\section*{Suboxide content of a graded Si(111) interface layer}

\textbf{Problem.} A model Si/SiO$_2$ interface layer occupies $0\le x\le w$ and has constant Si number density $n$. Each of the four bonds of a Si atom at $x$ is oxidised independently with probability $p(x)=x/w$. The label Si$^{k+}$ denotes an atom with $k$ oxidised bonds, and the suboxides are Si$^{1+}$, Si$^{2+}$ and Si$^{3+}$. Find the areal density of each suboxide and their total $N_{\mathrm{sub}}$. Evaluate the total for a Si(111) layer one bilayer wide, with an assumed cubic lattice parameter $a=$ 0.54 nm and the Si density of the diamond lattice.

\subsection*{Data for the layer}

The primitive cell of the diamond lattice holds two atoms in a volume $a^3/4$, and its (111) face has area $\sqrt3\,a^2/4$. The bilayer width, taken as the repeat distance between bilayers, is the ratio of the two:
\begin{equation}
n=\frac{8}{a^3},\qquad w=\frac{a}{\sqrt3},\qquad nw=\frac{8}{\sqrt3\,a^2}.
\label{eq:layer}
\end{equation}
The density $n$ is spread uniformly over $w$.

\subsection*{Wrong attempt (the answer is false)}

Four independent bonds give the binomial fractions
\begin{equation}
f_k(p)=\binom{4}{k}p^k(1-p)^{4-k},\qquad k=0,\dots,4.
\label{eq:binomial}
\end{equation}
The attempt counts every atom of the graded layer as a suboxide atom:
\begin{equation}
N_{\mathrm{wrong}}=n\int_0^w\sum_{k=0}^{4}f_k\,dx=n\int_0^w dx=nw.
\label{eq:wrong}
\end{equation}
For the bilayer this gives 1.58 × 10¹⁵ cm$^{-2}$.

\subsection*{Symptom}

The integrand in \eqref{eq:wrong} equals $n$ at every $x$. At $x=0$, however, $p=0$ and every atom is Si$^0$; at $x=w$, $p=1$ and every atom is Si$^{4+}$. The suboxide density must therefore vanish at both edges.

\subsection*{Faulty line}

The fault is the summation range in \eqref{eq:wrong}. The terms $k=0$ and $k=4$ count atoms with no oxidised bond and atoms with four, neither of which is a suboxide. The fractions \eqref{eq:binomial} are correct.

\subsection*{Mended derivation}

With $dx=w\,dp$, the areal density of Si$^{k+}$ is
\begin{equation}
N_k=nw\binom{4}{k}\int_0^1p^k(1-p)^{4-k}\,dp .
\end{equation}
The integral is the beta function $B(k+1,5-k)=k!\,(4-k)!/5!$, so
\begin{equation}
N_k=nw\,\frac{4!}{k!\,(4-k)!}\,\frac{k!\,(4-k)!}{5!}=\frac{nw}{5}.
\label{eq:each}
\end{equation}
The three suboxides thus have equal populations. Summing over them alone gives
\begin{equation}
N_{\mathrm{sub}}=\sum_{k=1}^{3}N_k=\frac{3nw}{5}.
\label{eq:total}
\end{equation}
The integrand of this total is $n\left[1-(1-p)^4-p^4\right]$, which vanishes at $p=0$ and $p=1$, as required.

Where in the layer do the suboxides lie, and where are the atoms that the wrong attempt added to them? The plot shows the five fractions $f_k$ of \eqref{eq:binomial} against $x/w=p$, a form that holds for any $n$ and $w$. The three suboxide curves peak inside the layer and vanish at both edges, where the wrongly counted Si$^0$ and Si$^{4+}$ take over; all five curves enclose the same area, 1/5.

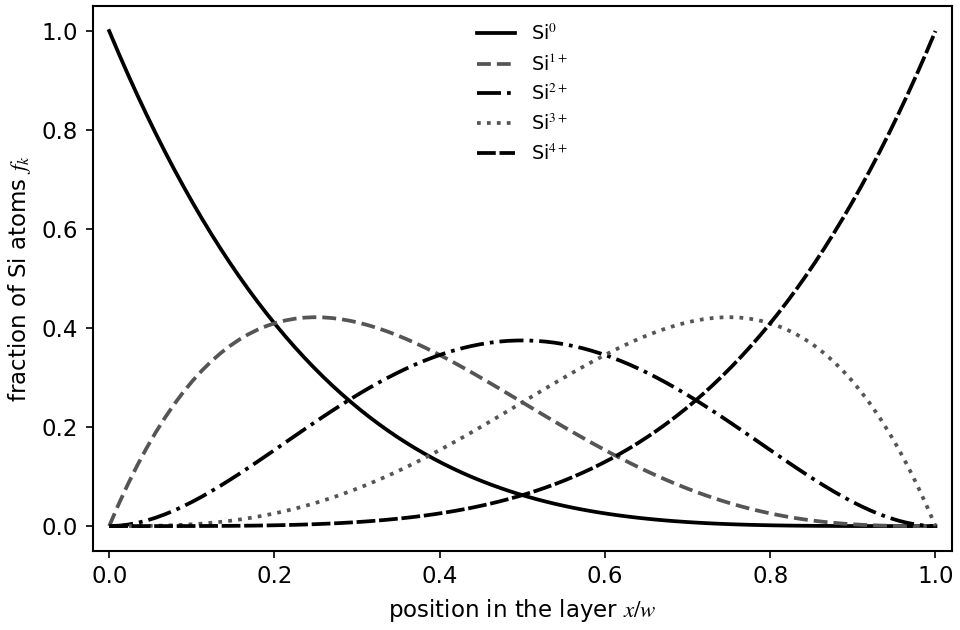

For the bilayer, \eqref{eq:layer} and \eqref{eq:each} give 3.17 × 10¹⁴ cm$^{-2}$ for each suboxide. By \eqref{eq:total}, the total is 9.50 × 10¹⁴ cm$^{-2}$.

\subsection*{Size of the error}

The wrong total exceeds the correct one by the Si$^0$ and Si$^{4+}$ populations:
\begin{equation}
N_{\mathrm{wrong}}-N_{\mathrm{sub}}=N_0+N_4=\frac{2nw}{5}.
\end{equation}
In the model bilayer the excess is 6.34 × 10¹⁴ cm$^{-2}$. The wrong answer is $5/3$ of the correct one, an overestimate by two thirds of the correct total.